# Appendix: Luminous efficacy of radiation for Gaussian and Planck spectra

## 1. Definitions and result

Let $S(\lambda)\,d\lambda$ be the fraction of the radiated power that a source emits between the vacuum wavelengths $\lambda$ and $\lambda+d\lambda$, so that $\int S\,d\lambda=1$. The luminous efficacy of radiation is

$$K=K_m\int V(\lambda)\,S(\lambda)\,d\lambda ,$$

with $K_m=$ 683 lm/W and $V$ the photopic weight. It counts lumens per watt of radiated power, not per watt of electrical input.

The weight is modelled by a Gaussian,

$$V(\lambda)=a\,\exp\!\left[-\frac{(\lambda-\lambda_V)^2}{2s_V^2}\right],$$

with the assumed parameters $a=$ 1.019, $\lambda_V=$ 559 nm and $s_V=$ 42 nm. Their ratio is $\rho=s_V/\lambda_V=$ 0.0751.

**Gaussian line.** For a line with centre $\lambda_0$ and standard deviation $s$,

$$K=K_m a\,\frac{s_V}{\Sigma}\exp\!\left[-\frac{(\lambda_0-\lambda_V)^2}{2\Sigma^2}\right],\qquad \Sigma^2=s_V^2+s^2 ,$$

where $K_m a=$ 696 lm/W.

**Planck spectrum.** Define

$$x=\frac{hc}{\lambda_V k_BT},\qquad p(z)=\frac{z^4}{e^z-1},\qquad g(z)=\frac{z}{1-e^{-z}} .$$

Then

$$K(T)=K_m a\,\frac{15}{\pi^4}\int_0^\infty e^{-(y-1)^2/2\rho^2}\,p\!\left(\frac{x}{y}\right)\frac{dy}{y} .$$

Its largest value is 96.0 lm/W, reached near 6640 K.

The thermal example is a tungsten filament at 2800 K. It is treated as a grey emitter: the temperature is assumed uniform and the emissivity is assumed to be the same at every wavelength. The emissivity then cancels from $S$, and the filament has the efficacy of a blackbody at its temperature. The values below belong to this grey model.

The plot below shows $K(T)$ for the Planck spectrum, with the weight held fixed at $a=$ 1.019, $\lambda_V=$ 559 nm and $s_V=$ 42 nm. The filament lies on the steep rise, far below the maximum near 6640 K, and beyond the maximum the efficacy falls more gradually.

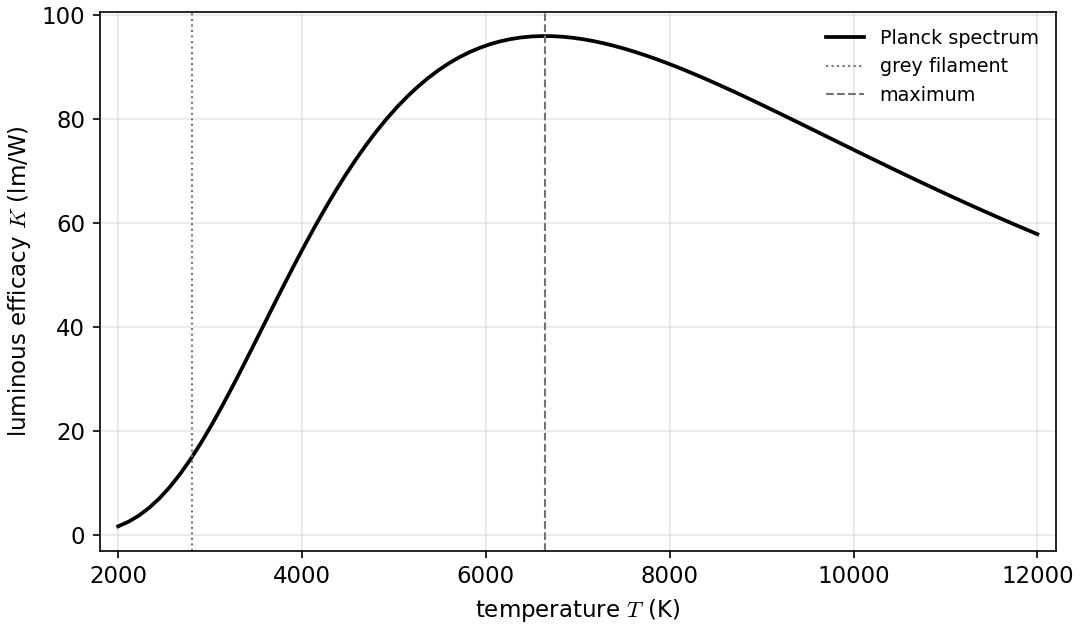

## 2. Route I: direct integration over wavelength

### Gaussian line by completing the square

The normalised line is

$$S(\lambda)=\frac{1}{s\sqrt{2\pi}}\exp\!\left[-\frac{(\lambda-\lambda_0)^2}{2s^2}\right],$$

taken on the whole real axis. The product $VS$ has two quadratic terms in its exponent. Completing the square gives

$$\frac{(\lambda-\lambda_0)^2}{s^2}+\frac{(\lambda-\lambda_V)^2}{s_V^2}
=\frac{(\lambda-\bar\lambda)^2}{w^2}+\frac{(\lambda_0-\lambda_V)^2}{\Sigma^2},$$

where

$$\bar\lambda=\frac{\lambda_0s_V^2+\lambda_Vs^2}{\Sigma^2},\qquad w=\frac{s\,s_V}{\Sigma}.$$

The last term does not depend on $\lambda$ and leaves the integral as a factor. The remaining Gaussian integral equals $w\sqrt{2\pi}$. Hence

$$\int VS\,d\lambda
=\frac{a}{s\sqrt{2\pi}}\;w\sqrt{2\pi}\;e^{-(\lambda_0-\lambda_V)^2/2\Sigma^2}
=a\,\frac{s_V}{\Sigma}\,e^{-(\lambda_0-\lambda_V)^2/2\Sigma^2}.$$

Multiplication by $K_m$ gives the stated formula.

### Planck spectrum as one integral

A grey surface of emissivity $\epsilon$ has the spectral exitance

$$M_\lambda=\epsilon\,\frac{2\pi hc^2}{\lambda^5}\,\frac{1}{e^z-1},\qquad z=\frac{hc}{\lambda k_BT}.$$

Since $\lambda$ is proportional to $1/z$, the intervals are related by $|d\lambda|=\lambda\,dz/z$. Therefore

$$M_\lambda|d\lambda|=\epsilon\,\frac{2\pi(k_BT)^4}{h^3c^2}\,\frac{z^3}{e^z-1}\,dz .$$

For the total, expand $1/(e^z-1)=\sum_{n\ge1}e^{-nz}$. All terms are positive, so sum and integral may be interchanged:

$$\int_0^\infty\frac{z^3}{e^z-1}\,dz=\sum_{n=1}^\infty\frac{6}{n^4}=\frac{\pi^4}{15}.$$

Dividing by the total removes $\epsilon$ and leaves

$$S(\lambda)\,d\lambda=\frac{15}{\pi^4}\,p(z)\,\frac{d\lambda}{\lambda}.$$

With $y=\lambda/\lambda_V$ one has $z=x/y$ and $d\lambda/\lambda=dy/y$. Inserting this and the model weight into the definition of $K$ gives the integral of Section 1.

### Restriction to a finite interval

Let $K_b$ be the part of $K$ that comes from $1/2\le y\le2$. Outside this interval the weight is at most its value at $y=1/2$, and the fraction of power there is at most one. Thus

$$0\le K-K_b\le\delta,\qquad \delta=K_m a\,e^{-1/(8\rho^2)} ,$$

with $\delta=$ 1.7 × 10⁻⁷ lm/W. This bound holds at every temperature. The values of Route I are values of $K_b$.

For the filament at 2800 K, $x=$ 9.19 and the integral gives $K=$ 14.8 lm/W.

### Maximum of the integral

The function $p$ satisfies

$$z\,\frac{d\ln p}{dz}=4-g(z).$$

Differentiating $K_b$ with respect to $\ln x$ under the integral sign gives the condition for a stationary value,

$$\int_{1/2}^{2}e^{-(y-1)^2/2\rho^2}\,p\!\left(\frac{x}{y}\right)\left[4-g\!\left(\frac{x}{y}\right)\right]\frac{dy}{y}=0 .$$

In words, the average of $g$ over the weighted spectrum must equal 4. A root is $x_*=$ 3.875, which corresponds to

$$T_*=\frac{hc}{\lambda_Vk_Bx_*},$$

or $T_*=$ 6643 K. The efficacy there is 96.0 lm/W.

It remains to show that this stationary value is a maximum over all temperatures. Put $t=\ln y$ and $\xi=\ln x$. Then

$$K_b=K_m a\,\frac{15}{\pi^4}\int_{-\ln2}^{\ln2}v(t)\,P(\xi-t)\,dt,$$

with $v(t)=e^{-(e^t-1)^2/2\rho^2}$ and $P(\xi)=p(e^\xi)$. This is a convolution. Both factors are log-concave:

- For the weight,
$$\frac{d^2\ln v}{dt^2}=-\frac{e^t(2e^t-1)}{\rho^2}\le0\quad\text{for }t\ge-\ln2 .$$
- For the Planck factor, with $z=e^\xi$,
$$\frac{d^2\ln P}{d\xi^2}=-z\,g'(z)=-g\,(1+z-g).$$
This is negative, because $g<1+z$ is equivalent to $e^z>1+z$.

Cutting $v$ off outside an interval preserves log-concavity. By Prékopa's theorem the convolution of two log-concave functions is log-concave. A stationary point of a positive, differentiable log-concave function is a global maximum. Since $K_b$ is positive, it has its largest value at $x_*$.

The same property locates the maximum of the full $K$. Compare $x_*$ with the two points that lie a relative distance 0.001 below and above it. At both points $K_b+\delta$ is smaller than $K_b(x_*)$. Farther out $K_b$ cannot rise again, so $K\le K_b+\delta$ stays below $K_b(x_*)\le K(x_*)$. The largest value of $K$ over all temperatures therefore lies within this relative distance of $x_*$.

## 3. Route II: diffusion of the spectrum

### The efficacy as a solution of the heat equation

Instead of integrating a product, let the spectrum spread. Define

$$u(\lambda,\tau)=\int_{-\infty}^{\infty}\frac{e^{-(\lambda-\lambda')^2/2\tau}}{\sqrt{2\pi\tau}}\,S(\lambda')\,d\lambda' .$$

The kernel is the fundamental solution of the heat equation with diffusivity $1/2$. For bounded, continuous $S$ this implies

$$\frac{\partial u}{\partial\tau}=\frac12\,\frac{\partial^2u}{\partial\lambda^2},\qquad u(\lambda,0)=S(\lambda).$$

The variable $\tau$ has the dimension of a squared wavelength. At $\lambda=\lambda_V$ and $\tau=s_V^2$ the kernel is proportional to the model weight, so

$$K=K_m a\sqrt{2\pi}\,s_V\,u(\lambda_V,s_V^2).$$

The efficacy is thus read off at one point after the spectrum has diffused for a "time" $s_V^2$.

### Gaussian line by diffusion

Try a solution that stays Gaussian,

$$u=A(\tau)\exp\!\left[-\frac{(\lambda-\lambda_0)^2}{2B(\tau)}\right].$$

The two sides of the heat equation, divided by $u$, are

$$\frac{A'}{A}+\frac{(\lambda-\lambda_0)^2B'}{2B^2}
\qquad\text{and}\qquad
\frac12\left[\frac{(\lambda-\lambda_0)^2}{B^2}-\frac1B\right].$$

They agree for all $\lambda$ if

$$B'=1,\qquad \frac{A'}{A}=-\frac{1}{2B}.$$

The initial line requires $B(0)=s^2$ and $A(0)=1/(s\sqrt{2\pi})$. Integration gives

$$B=s^2+\tau,\qquad A=\frac{1}{\sqrt{2\pi(s^2+\tau)}} .$$

A bounded solution of the heat equation is determined by its initial values, so this trial solution is $u$. At $\lambda=\lambda_V$ and $\tau=s_V^2$ one has $B=\Sigma^2$, and

$$K=K_m a\sqrt{2\pi}\,s_V\,\frac{1}{\sqrt{2\pi}\,\Sigma}\,e^{-(\lambda_0-\lambda_V)^2/2\Sigma^2}
=K_m a\,\frac{s_V}{\Sigma}\,e^{-(\lambda_0-\lambda_V)^2/2\Sigma^2}.$$

This is the formula of Route I, obtained without evaluating the product integral.

### Planck spectrum by diffusion

The Stefan–Boltzmann law supplies the total exitance $\epsilon\sigma T^4$ with $\sigma=2\pi^5k_B^4/(15h^3c^2)$. Dividing the spectral exitance by it gives, for $\lambda>0$,

$$S(\lambda)=\frac{15}{\pi^4}\,\frac{p(z)}{\lambda},\qquad z=\frac{hc}{\lambda k_BT}.$$

Set $S=0$ for $\lambda\le0$. As $\lambda\to0^+$ the factor $e^{-z}$ drives every derivative of $S$ to zero, so the extended function is smooth and its derivatives are bounded.

Taylor's theorem in $\tau$, with each $\tau$-derivative replaced by half a second $\lambda$-derivative, yields

$$u(\lambda,\tau)=S+\frac{\tau}{2}S''+\frac14\int_0^\tau(\tau-t)\,\frac{\partial^4u(\lambda,t)}{\partial\lambda^4}\,dt .$$

Since $\partial^4u/\partial\lambda^4$ is a Gaussian average of $S''''$, the last term has magnitude at most $(\tau^2/8)\max|S''''|$. Route II drops this term.

The second derivative follows from $\lambda\,dz/d\lambda=-z$. First,

$$\lambda S'=(g-5)\,S .$$

Applying $\lambda\,d/d\lambda$ once more and subtracting $\lambda S'$ gives

$$\lambda^2S''=\left[(g-5)(g-6)-z\,g'\right]S .$$

With $z\,g'=g(1+z-g)$ this becomes

$$\lambda^2S''=Q(z)\,S,\qquad Q(z)=2g^2-(12+z)\,g+30 .$$

At $\lambda=\lambda_V$ the argument is $z=x$, and $\tau/\lambda_V^2=\rho^2$. Hence

$$K\approx K_m a\sqrt{2\pi}\,\rho\,\frac{15}{\pi^4}\,p(x)\left[1+\frac{\rho^2}{2}Q(x)\right].$$

For the filament $Q=$ 4.21. The spectrum is convex at $\lambda_V$, and diffusion raises the efficacy above its leading term. The result is $K=$ 14.8 lm/W.

### Maximum of the closed expression

To leading order $K$ is proportional to $p(x)$. The condition $g(x)=4$ reads

$$x=4\,(1-e^{-x}).$$

Because $g$ increases with $x$, there is one positive solution,

$$x_0=4+W_0(-4e^{-4}),$$

where $W_0$ is the principal branch of the Lambert function. Its value is 3.921, and the corresponding temperature is 6565 K.

Now retain the curvature term and maximise

$$p(x)\left[1+\frac{\rho^2}{2}Q(x)\right].$$

The maximum near $x_0$ moves to $x=$ 3.874, or $T=$ 6644 K. The curvature term has raised the temperature of the maximum. There $Q=$ −1.50 is negative, so diffusion lowers the peak efficacy relative to the leading term. The peak value is 96.0 lm/W.

## 4. Comparison and use

| Quantity | Route I | Route II |
|---|---|---|
| Grey filament at 2800 K, $K$ in lm/W | 14.85 | 14.85 |
| Largest Planck efficacy in lm/W | 96.00 | 96.04 |
| Temperature of the maximum in K | 6643 | 6644 |

In each row the two entries differ by less than a relative amount of 0.001. The grey filament reaches a fraction 0.155 of the largest Planck efficacy. To emit 1000 lm it must radiate 67.3 W.

For a Gaussian source, take two model light-emitting diodes with assumed centres at 530 nm and 630 nm and an assumed standard deviation of 12 nm. The line formula gives 537 lm/W and 179 lm/W. The first diode emits 1000 lm with 1.86 W of radiated power.

The effect of line width follows from

$$\frac{\partial\ln K}{\partial(s^2)}=\frac{(\lambda_0-\lambda_V)^2-\Sigma^2}{2\Sigma^4}.$$

Broadening raises the efficacy when the line centre is farther than $\Sigma$ from $\lambda_V$, and lowers it when the centre is nearer. Doubling the standard deviation changes the first model diode to 505 lm/W and the second to 206 lm/W.

In the limit $s\to0$ the formula returns $K_mV(\lambda_0)$. At $\lambda_0=\lambda_V$ this is $K_m a$, which exceeds $K_m$ because the model weight has a peak value $a>1$.

## 5. What each route assumes

**Both routes** use the Gaussian model of $V$ and a line shape that is Gaussian in wavelength on the whole real axis. For the thermal source both use Planck's law, a uniform temperature and an emissivity independent of wavelength.

**Route I** needs the Gaussian integral, the interchange of a sum and an integral of positive terms, and differentiation under the integral sign. Its Planck efficacy is a numerical integral over $1/2\le y\le2$, with an omitted part no larger than $\delta$. The statement about the global maximum rests on Prékopa's theorem and on the bound $\delta$.

**Route II** needs a bounded, continuous spectrum and the uniqueness of bounded solutions of the heat equation. For the Gaussian line it makes no further approximation. For the Planck spectrum it takes the total power from the Stefan–Boltzmann law, requires bounded derivatives through fourth order, and drops the Taylor remainder. Its closed expression therefore depends on the spectrum varying smoothly across the width $s_V$, and its corrected maximum is located near $x_0$ rather than proved to be global.